\section*{Premises and variables}

A point charge $Z_1e$ moves at constant nonrelativistic speed $v$ through a uniform gas of electrons, of mass $m$ and density $n$, on a rigid neutralising background. I take the gas at zero temperature and treat its response as linear and longitudinal, in the random-phase approximation. Units are SI. Fields vary as $\exp(i\mathbf k\cdot\mathbf r-i\omega t)$, and $\omega$ carries an infinitesimal positive imaginary part. With the dielectric function $\epsilon(k,\omega)$ and $\omega_p^2=ne^2/(\epsilon_0m)$, linear response gives the energy loss per unit length $S$ and defines the stopping number $L$:
\begin{equation}
S=\frac{Z_1^2e^4n}{4\pi\epsilon_0^2mv^2}\,L,\qquad
L=\frac{2}{\pi\omega_p^2}\int_0^\infty\frac{dk}{k}\int_0^{kv}d\omega\,\omega\,\mathrm{Im}\frac{-1}{\epsilon(k,\omega)} .
\label{eq:def}
\end{equation}

The electron velocities $\mathbf u$ fill a sphere of radius $v_F=\hbar(3\pi^2n)^{1/3}/m$. Angle brackets denote the average over this sphere, and the $z$ axis lies along $\mathbf k$. The component $u_z$ has the probability density $3(v_F^2-u_z^2)/(4v_F^3)$ on $|u_z|<v_F$. Its odd moments vanish, and the even ones I need are given by
\begin{equation}
\mu_2\equiv\langle u^2\rangle=3\langle u_z^2\rangle=\frac35v_F^2,\qquad
\mu_4\equiv\langle u^4\rangle=5\langle u_z^4\rangle=\frac37v_F^4 .
\label{eq:mu}
\end{equation}
Under these premises $\epsilon$ is the Lindhard function,
\begin{equation}
\epsilon(k,\omega)=1-\omega_p^2\left\langle\frac{1}{(\omega-ku_z)^2-(\hbar k^2/2m)^2}\right\rangle .
\end{equation}

The statement I want to reproduce is
\begin{equation}
L=L_0-\frac{\mu_2}{v^2}+O(v^{-4}),\qquad L_0=\ln\frac{2mv^2}{\hbar\omega_p},
\label{eq:claim}
\end{equation}
where high speed means $v\to\infty$ at fixed $n$. The term $-\mu_2/v^2$ is the leading shell correction. I first obtain it from a model with one mode per wave number, then derive it for the full Lindhard function, and so find the order at which the two part.

Three variables remove $\hbar$ and $m$ from the algebra:
\begin{equation}
s=\frac{\omega}{k},\qquad x=\left(\frac{\hbar k}{2m}\right)^2,\qquad a=\frac{\hbar\omega_p}{2m}.
\end{equation}
Here $s$ is the phase velocity, while $x$ and $a$ are squared velocities. Since $\omega_p^2/k^2=a^2/x$, I have $L_0=\ln(v^2/a)$ and
\begin{equation}
\epsilon=1-\frac{a^2}{x}\,G,\qquad G(x,s)=\left\langle\frac{1}{(s-u_z)^2-x}\right\rangle .
\label{eq:G}
\end{equation}
The stopping number becomes
\begin{equation}
L=\frac12\int_0^\infty\frac{dx}{x}\,F(x),\qquad F(x)=\int_0^v p(x,s)\,ds,
\label{eq:LF}
\end{equation}
with the non-negative weight
\begin{equation}
p(x,s)=\frac{2xs}{\pi a^2}\,\mathrm{Im}\frac{-1}{\epsilon}.
\label{eq:p}
\end{equation}
So $p$ is the distribution of oscillator strength over phase velocity at a given wave number, and $F$ is the part of it that is slower than the ion.

\section*{Three moments of the oscillator strength}

To decide what a small model has to keep, I compute the lowest moments of $p$. The Kramers--Kronig relation for the causal response $1/\epsilon-1$, combined with \eqref{eq:G}, reads
\begin{equation}
\int_0^\infty\frac{p(x,s')\,ds'}{s^2-s'^2}=\frac{x}{a^2}\left(\frac1\epsilon-1\right)=\frac{1}{1/G-a^2/x}.
\label{eq:KK}
\end{equation}
At fixed $x$ the particle--hole continuum ends at $s=v_F+\sqrt x$, and $\epsilon\to1$ for large $s$. The weight $p$ therefore has bounded support, and I can expand both sides in $1/s^2$. Expanding the denominator in \eqref{eq:G} and averaging with \eqref{eq:mu} gives
\begin{equation}
G=\frac1{s^2}+\frac{\mu_2+x}{s^4}+\frac{\mu_4+\frac{10}{3}\mu_2x+x^2}{s^6}+O(s^{-8}).
\label{eq:Gser}
\end{equation}
Taking the reciprocal, I get $1/G-a^2/x=s^2-M-\Delta/s^2+O(s^{-4})$, where
\begin{equation}
M(x)=\frac{a^2}{x}+\mu_2+x,\qquad
\Delta(x)=\mu_4-\mu_2^2+\frac43\mu_2x .
\label{eq:MD}
\end{equation}
The right side of \eqref{eq:KK} is then $s^{-2}+Ms^{-4}+(M^2+\Delta)s^{-6}+\dots$, and comparison of coefficients yields
\begin{equation}
\int_0^\infty p\,ds=1,\qquad \int_0^\infty s^2p\,ds=M,\qquad \int_0^\infty(s^2-M)^2p\,ds=\Delta .
\label{eq:mom}
\end{equation}
The first relation is the $f$-sum rule and makes $p$ a probability density. The other two say that $s^2$ has mean $M$ and variance $\Delta$. The mean square electron speed enters the mean as an additive constant.

\section*{One mode per wave number}

The smallest spectrum that can absorb energy at each wave number is a single undamped mode. It has two parameters, a strength and a frequency, and the first two relations in \eqref{eq:mom} fix both. My model is thus
\begin{equation}
p_{\rm m}(x,s)=\delta\bigl(s-\sqrt{M(x)}\bigr),
\end{equation}
which has the right normalisation and mean and has zero variance. Nothing is left to adjust. The mode frequency $\omega_k=k\sqrt M$ obeys
\begin{equation}
\omega_k^2=\omega_p^2+\mu_2k^2+\left(\frac{\hbar k^2}{2m}\right)^2 ,
\label{eq:disp}
\end{equation}
so the mode is the plasmon at small $k$ and a recoiling electron at large $k$. Putting $p_{\rm m}$ into \eqref{eq:KK} shows that the model's dielectric function has the form \eqref{eq:G}, with $G$ replaced by
\begin{equation}
G_{\rm m}(x,s)=\frac{1}{s^2-\mu_2-x}.
\label{eq:Gm}
\end{equation}

In the model $F$ is a step function: it is 1 where $M(x)<v^2$ and 0 elsewhere. The minimum of $M$ lies at $x=a$ and equals $\mu_2+2a$. For $v^2$ below this value the model has no stopping. Above it, the ion excites the mode between the two roots of $x^2-(v^2-\mu_2)x+a^2=0$,
\begin{equation}
x_\pm=\frac12\left[v^2-\mu_2\pm\sqrt{(v^2-\mu_2)^2-4a^2}\,\right],\qquad x_+x_-=a^2 .
\label{eq:roots}
\end{equation}
The integral \eqref{eq:LF} is $\frac12\ln(x_+/x_-)=\ln(x_+/a)$, which is the closed solution
\begin{equation}
L_{\rm m}=\operatorname{arcosh}\frac{v^2-\mu_2}{2a}
=\operatorname{arcosh}\frac{m\left(v^2-\frac35v_F^2\right)}{\hbar\omega_p}.
\label{eq:Lm}
\end{equation}
The electron motion has a single effect on the model's stopping number: it replaces $v^2$ by $v^2-\mu_2$.

For large argument, $\operatorname{arcosh}y=\ln2y-1/(4y^2)+O(y^{-4})$. Hence
\begin{equation}
L_{\rm m}=L_0+\ln\left(1-\frac{\mu_2}{v^2}\right)-\frac{a^2}{(v^2-\mu_2)^2}+O(v^{-8}),
\end{equation}
and on expanding the remaining functions,
\begin{equation}
L_{\rm m}=L_0-\frac{\mu_2}{v^2}-\frac{\mu_2^2/2+a^2}{v^4}+O(v^{-6}).
\label{eq:Lmser}
\end{equation}
The model gives \eqref{eq:claim} with the stated sign and coefficient. Any other constant in place of $\mu_2$ in \eqref{eq:disp} would appear in its place in \eqref{eq:Lmser}. The coefficient $3/5$ is therefore set by the second relation in \eqref{eq:mom}; the $f$-sum rule alone does not fix it.

I can also read off where in wave number the correction arises. The limits of the excited range are $k_\pm=2m\sqrt{x_\pm}/\hbar$, and $L_{\rm m}=\ln(k_+/k_-)$, whereas $L_0$ is the logarithm of the ratio of $2mv/\hbar$ to $\omega_p/v$. From $x_+x_-=a^2$,
\begin{equation}
\frac{k_+}{2mv/\hbar}=\frac{\omega_p/v}{k_-}=\frac{\sqrt{x_+}}{v}=1-\frac{\mu_2}{2v^2}+O(v^{-4}).
\label{eq:ends}
\end{equation}
The range shrinks by the same factor at both ends. Half of the shell correction comes from the largest momentum transfers, and half from the dispersion of the plasmon at the smallest.

\section*{The full Lindhard function}

The model has discarded the variance $\Delta$, which grows with $x$. I have to show that this costs nothing at order $v^{-2}$. I do it in two steps, finding first the slope $dL/dv$ and then the constant of integration.

By \eqref{eq:LF} and \eqref{eq:p}, the slope is a single integral at $s=v$:
\begin{equation}
\frac{dL}{dv}=-\frac{v}{\pi a^2}\,\mathrm{Im}\int_0^\infty\frac{a^2G}{D}\,dx,\qquad D(x,v)=x-a^2G(x,v).
\label{eq:slope0}
\end{equation}
Write $w=(v-u_z)^2$, so that $G=\langle1/(w-x)\rangle$, and assume
\begin{equation}
v>v_F+\sqrt{2a}.
\label{eq:cond}
\end{equation}
Then $w\ge w_0\equiv(v-v_F)^2>2a$. As a function of complex $x$, $G$ is analytic apart from a cut from $w_0$ to $(v+v_F)^2$. To close the contour I need the zeros of $D$.

Suppose that $D$ had a non-real zero $x$. The imaginary part of $x=a^2G$ would require $a^2\langle|w-x|^{-2}\rangle=1$. The real part would then give
\begin{equation}
2\,\mathrm{Re}\,x=a^2\left\langle\frac{w}{|w-x|^2}\right\rangle\ge w_0>2a .
\end{equation}
But the Cauchy--Schwarz inequality gives $|x|=a^2|G|\le a^2\langle|w-x|^{-2}\rangle^{1/2}=a$. The two conclusions contradict each other, so there is no such zero.

On the real axis, $D$ is negative for $x\le0$ and positive beyond the cut, and in the interior of the cut it has a non-zero imaginary part. Between $0$ and $w_0$ it is concave, with $D(0,v)<0$ and $D(w_0/2,v)\ge w_0/2-2a^2/w_0>0$. There is thus one zero $x_p<w_0/2$ with $\partial_xD>0$, which is the plasmon whose phase velocity equals $v$. There is at most one further zero, and it has $\partial_xD<0$.

For $x<w_0$ the derivative $\partial_vD$ is positive. A zero moves by $\delta x=-(\partial_vD/\partial_xD)\,\delta v$, so the prescription $v\to v+i0$ pushes $x_p$ below the real axis. It pushes the second zero, if present, above the axis, together with the cut. The integrand in \eqref{eq:slope0} is real for negative $x$ and falls as $-a^2/x^2$ at large $|x|$. I may therefore extend the integral over the whole real axis and close it in the lower half plane, where $x_p$ is the one singularity. The residue there is $x_p/(1-a^2\partial_xG)$, and the result is
\begin{equation}
\frac{dL}{dv}=\frac{2v}{a^2}\,\frac{x_p}{1-a^2\,\partial_xG(x_p,v)},\qquad x_p=a^2G(x_p,v).
\label{eq:slope}
\end{equation}
The closed contour gives $2\pi$ times the residue, while the plasmon pole on the real axis contributes $\pi$ times the residue to the original integral. The plasmon at $x_p$ thus supplies half of the slope, and the excitations at larger $x$ supply the other half. This is the counterpart of \eqref{eq:ends}.

Since $x_p<w_0/2$, I have $G(x_p,v)<2/w_0$ and so $x_p=O(v^{-2})$. Iterating $x_p=a^2G$ with the series \eqref{eq:Gser} gives
\begin{equation}
\frac{x_p}{a^2}=\frac1{v^2}+\frac{\mu_2}{v^4}+\frac{\mu_4+a^2}{v^6}+O(v^{-8}),\qquad
a^2\partial_xG=\frac{a^2}{v^4}+O(v^{-6}).
\end{equation}
Inserted in \eqref{eq:slope}, these yield
\begin{equation}
\frac{dL}{dv}=\frac2v\left[1+\frac{\mu_2}{v^2}+\frac{\mu_4+2a^2}{v^4}+O(v^{-6})\right].
\label{eq:slopeser}
\end{equation}

\section*{The constant of integration}

Equation \eqref{eq:slopeser} fixes $L$ up to a constant, and the variance fixes the constant. The difference between $F$ and the model's step is the weight of $p$ on the far side of $v^2$ from the mean $M$. By Chebyshev's inequality this weight is at most $\Delta/(M-v^2)^2$, and it is also at most 1.

Both $M$ and the measure $dx/x$ are unchanged by $x\to a^2/x$, and $\Delta$ increases with $x$. The bound integrated over $x<a$ is therefore no larger than the bound integrated over $x>a$. For $x\ge a$ I have $\Delta\le Kx$ with $K=\Delta(a)/a$. Also $M-v^2=(x-x_+)(1-x_-/x)$, and the last factor is at least $1/2$ once $v$ is so large that $x_-\le a/2$. Together these give
\begin{equation}
|L-L_{\rm m}|\le\int_a^\infty\frac{dx}{x}\,\min\left[1,\frac{4Kx}{(x-x_+)^2}\right].
\end{equation}
Put $\eta=\sqrt{K/x_+}$ and take $v$ large enough that $\eta\le1/2$. In the window $|x-x_+|<\eta x_+$ I use the bound 1, which contributes at most $\ln[(1+\eta)/(1-\eta)]\le3\eta$. Outside it I use the other bound, which contributes at most $8\eta$, since $K=\eta^2x_+$. So $|L-L_{\rm m}|\le11\eta$, and this tends to zero as $1/v$.

The full stopping number thus has the same constant as the model. Integrating \eqref{eq:slopeser} gives
\begin{equation}
L=L_0-\frac{\mu_2}{v^2}-\frac{\mu_4/2+a^2}{v^4}+O(v^{-6}),
\label{eq:Lser}
\end{equation}
or, with the moments of the Fermi sphere,
\begin{equation}
L=\ln\frac{2mv^2}{\hbar\omega_p}-\frac35\frac{v_F^2}{v^2}-\frac3{14}\frac{v_F^4}{v^4}-\left(\frac{\hbar\omega_p}{2mv^2}\right)^2+O(v^{-6}).
\label{eq:final}
\end{equation}
This proves \eqref{eq:claim}.

\section*{Model and general statement side by side}

The series \eqref{eq:Lmser} and \eqref{eq:Lser} agree in the logarithm, in the leading shell correction and in the term $a^2/v^4$. Their first difference is
\begin{equation}
L-L_{\rm m}=-\frac{\mu_4-\mu_2^2}{2v^4}+O(v^{-6})=-\frac{6}{175}\frac{v_F^4}{v^4}+O(v^{-6}).
\label{eq:diff}
\end{equation}

The slope formula explains this order. With $G_{\rm m}$ in place of $G$, the root $x_p$ is $x_-$ and $a^2\partial_xG_{\rm m}=x_-/x_+$. Equation \eqref{eq:slope} then gives $2v/(x_+-x_-)$, which is the derivative of \eqref{eq:Lm}. Model and full gas therefore obey the same formula, and it samples $G$ at the small value $x_p=O(v^{-2})$. By \eqref{eq:Gser} and \eqref{eq:Gm}, $G-G_{\rm m}=\Delta/v^6+O(v^{-8})$, which is of relative order $v^{-4}$. The part of $\Delta$ that grows with $x$ is suppressed at $x_p$ by two further powers of $v$. What remains in \eqref{eq:diff} is $\Delta(0)=\mu_4-\mu_2^2$, the variance of $u^2$ over the Fermi sphere.

\section*{Numbers for a lithium ion}

I take $^7$Li$^{3+}$ with a kinetic energy of 5 MeV, a mass of 7.016 amu and the fixed charge $Z_1=3$. In place of the conduction electrons of a titanium layer I use a model metal, a uniform gas with an assumed density of 200 nm$^{-3}$. All the stopping values below belong to this model gas.

The ion speed is 11.7 nm/fs and the Fermi speed is 2.09 nm/fs, so $v/v_F$ is 5.60. The plasmon energy $\hbar\omega_p$ is 16.6 eV, the energy $2mv^2$ is 1.56 keV, and $a/v_F^2$ is 0.333. The threshold $\sqrt{\mu_2+2a}$ of the one-mode model is 2.36 nm/fs, and the right side of \eqref{eq:cond} is 3.80 nm/fs. The ion is faster than both.

The mode is excited from a wave number $k_-$ of 2.172 nm$^{-1}$ up to a wave number $k_+$ of 200.6 nm$^{-1}$. The limits that define $L_0$ are 2.151 nm$^{-1}$ and 202.6 nm$^{-1}$. The common factor in \eqref{eq:ends} is 0.99033, against 0.99043 from its expansion.

For a comparison that uses neither the contour argument nor the series, I integrate \eqref{eq:LF} numerically with the full Lindhard function. Partial fractions in \eqref{eq:G} give
\begin{equation}
G=\frac{H(s-\sqrt x)-H(s+\sqrt x)}{2\sqrt x},
\end{equation}
where $H(\zeta)=\langle1/(\zeta-u_z)\rangle$ is
\begin{equation}
H(\zeta)=\frac{3}{4v_F^3}\left[(v_F^2-\zeta^2)\ln\frac{\zeta+v_F}{\zeta-v_F}+2v_F\zeta\right].
\end{equation}
For $|\zeta|<v_F$ the logarithm is that of the modulus, minus $i\pi$.

The integral over $x$ falls into three parts. For $x<x_p$ the plasmon is faster than the ion, so $F$ is the weight of the continuum alone; this part gives 0.000019. For the present numbers $D(w_0,v)>0$, so by concavity $D$ is positive from $x_p$ to $w_0$. The whole spectrum is then slower than the ion, $F=1$, and this part gives $\frac12\ln(w_0/x_p)$, which is 4.338586. Between $w_0$ and $(v+v_F)^2$ the limit $s=v$ cuts through the continuum, which starts at $s=\sqrt x-v_F$; this part gives 0.187007. Below that starting point $G<0$ and $\epsilon$ has no zero, so larger $x$ contribute nothing. The sum is the last line of the table.

\begin{center}
\begin{tabular}{lrr}
\hline
Expression & Stopping number & Excess over quadrature\\
\hline
Logarithm $L_0$ & 4.545091 & 0.019480\\
$L_0-\frac35(v_F/v)^2$ & 4.525952 & 0.000341\\
One mode, \eqref{eq:Lm} & 4.525649 & 0.000038\\
Series \eqref{eq:final} & 4.525621 & 0.000010\\
Quadrature of \eqref{eq:LF} & 4.525611 & \\
\hline
\end{tabular}
\end{center}

The leading shell correction lowers the stopping number by 0.01914, which is 98.2 per cent of the whole difference between $L_0$ and the quadrature. The one-mode value is closer to the quadrature than the two-term formula is. Its excess is 1.10 times the leading term $\frac{6}{175}(v_F/v)^4$ predicted by \eqref{eq:diff}.

The one-mode result and the series \eqref{eq:final} both merge with the straight line $\frac35(v_F/v)^2$ as the speed grows, when I plot the reduction $L_0-L$ against $v/v_F$ on logarithmic axes at fixed $a/v_F^2$ of 0.333. The quadrature for the lithium ion, at $v/v_F$ of 5.60, lies where the three curves have nearly joined. Towards the model's threshold at $v/v_F$ of 1.13 they separate, and to the left of the vertical line the condition \eqref{eq:cond}, under which I derived the series, no longer holds.

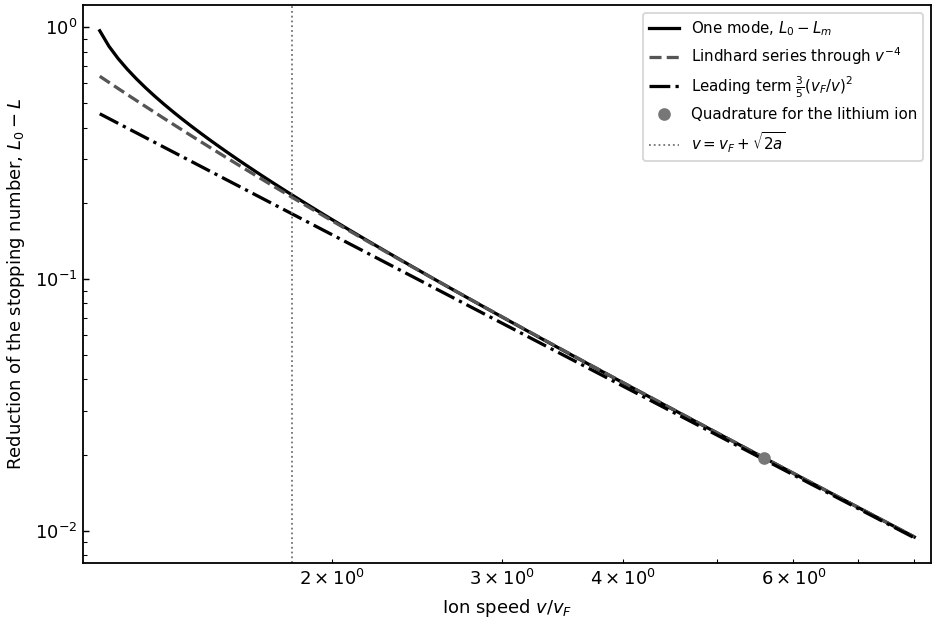

The slope gives a second check. The residue formula \eqref{eq:slope} yields 2.03966 for $v\,dL/dv$, and the one-mode model yields 2.03950. Direct integration of \eqref{eq:slope0} across the cut alone contributes 1.01983, half of the residue value, as the contour argument requires.

The prefactor of $L$ in \eqref{eq:def} is 60.0 eV/nm. The logarithm alone gives a stopping force of 272.63 eV/nm, and the leading shell correction removes 1.15 eV/nm, or 0.42 per cent. The one-mode model gives 271.467 eV/nm, and the full Lindhard function gives 271.464 eV/nm.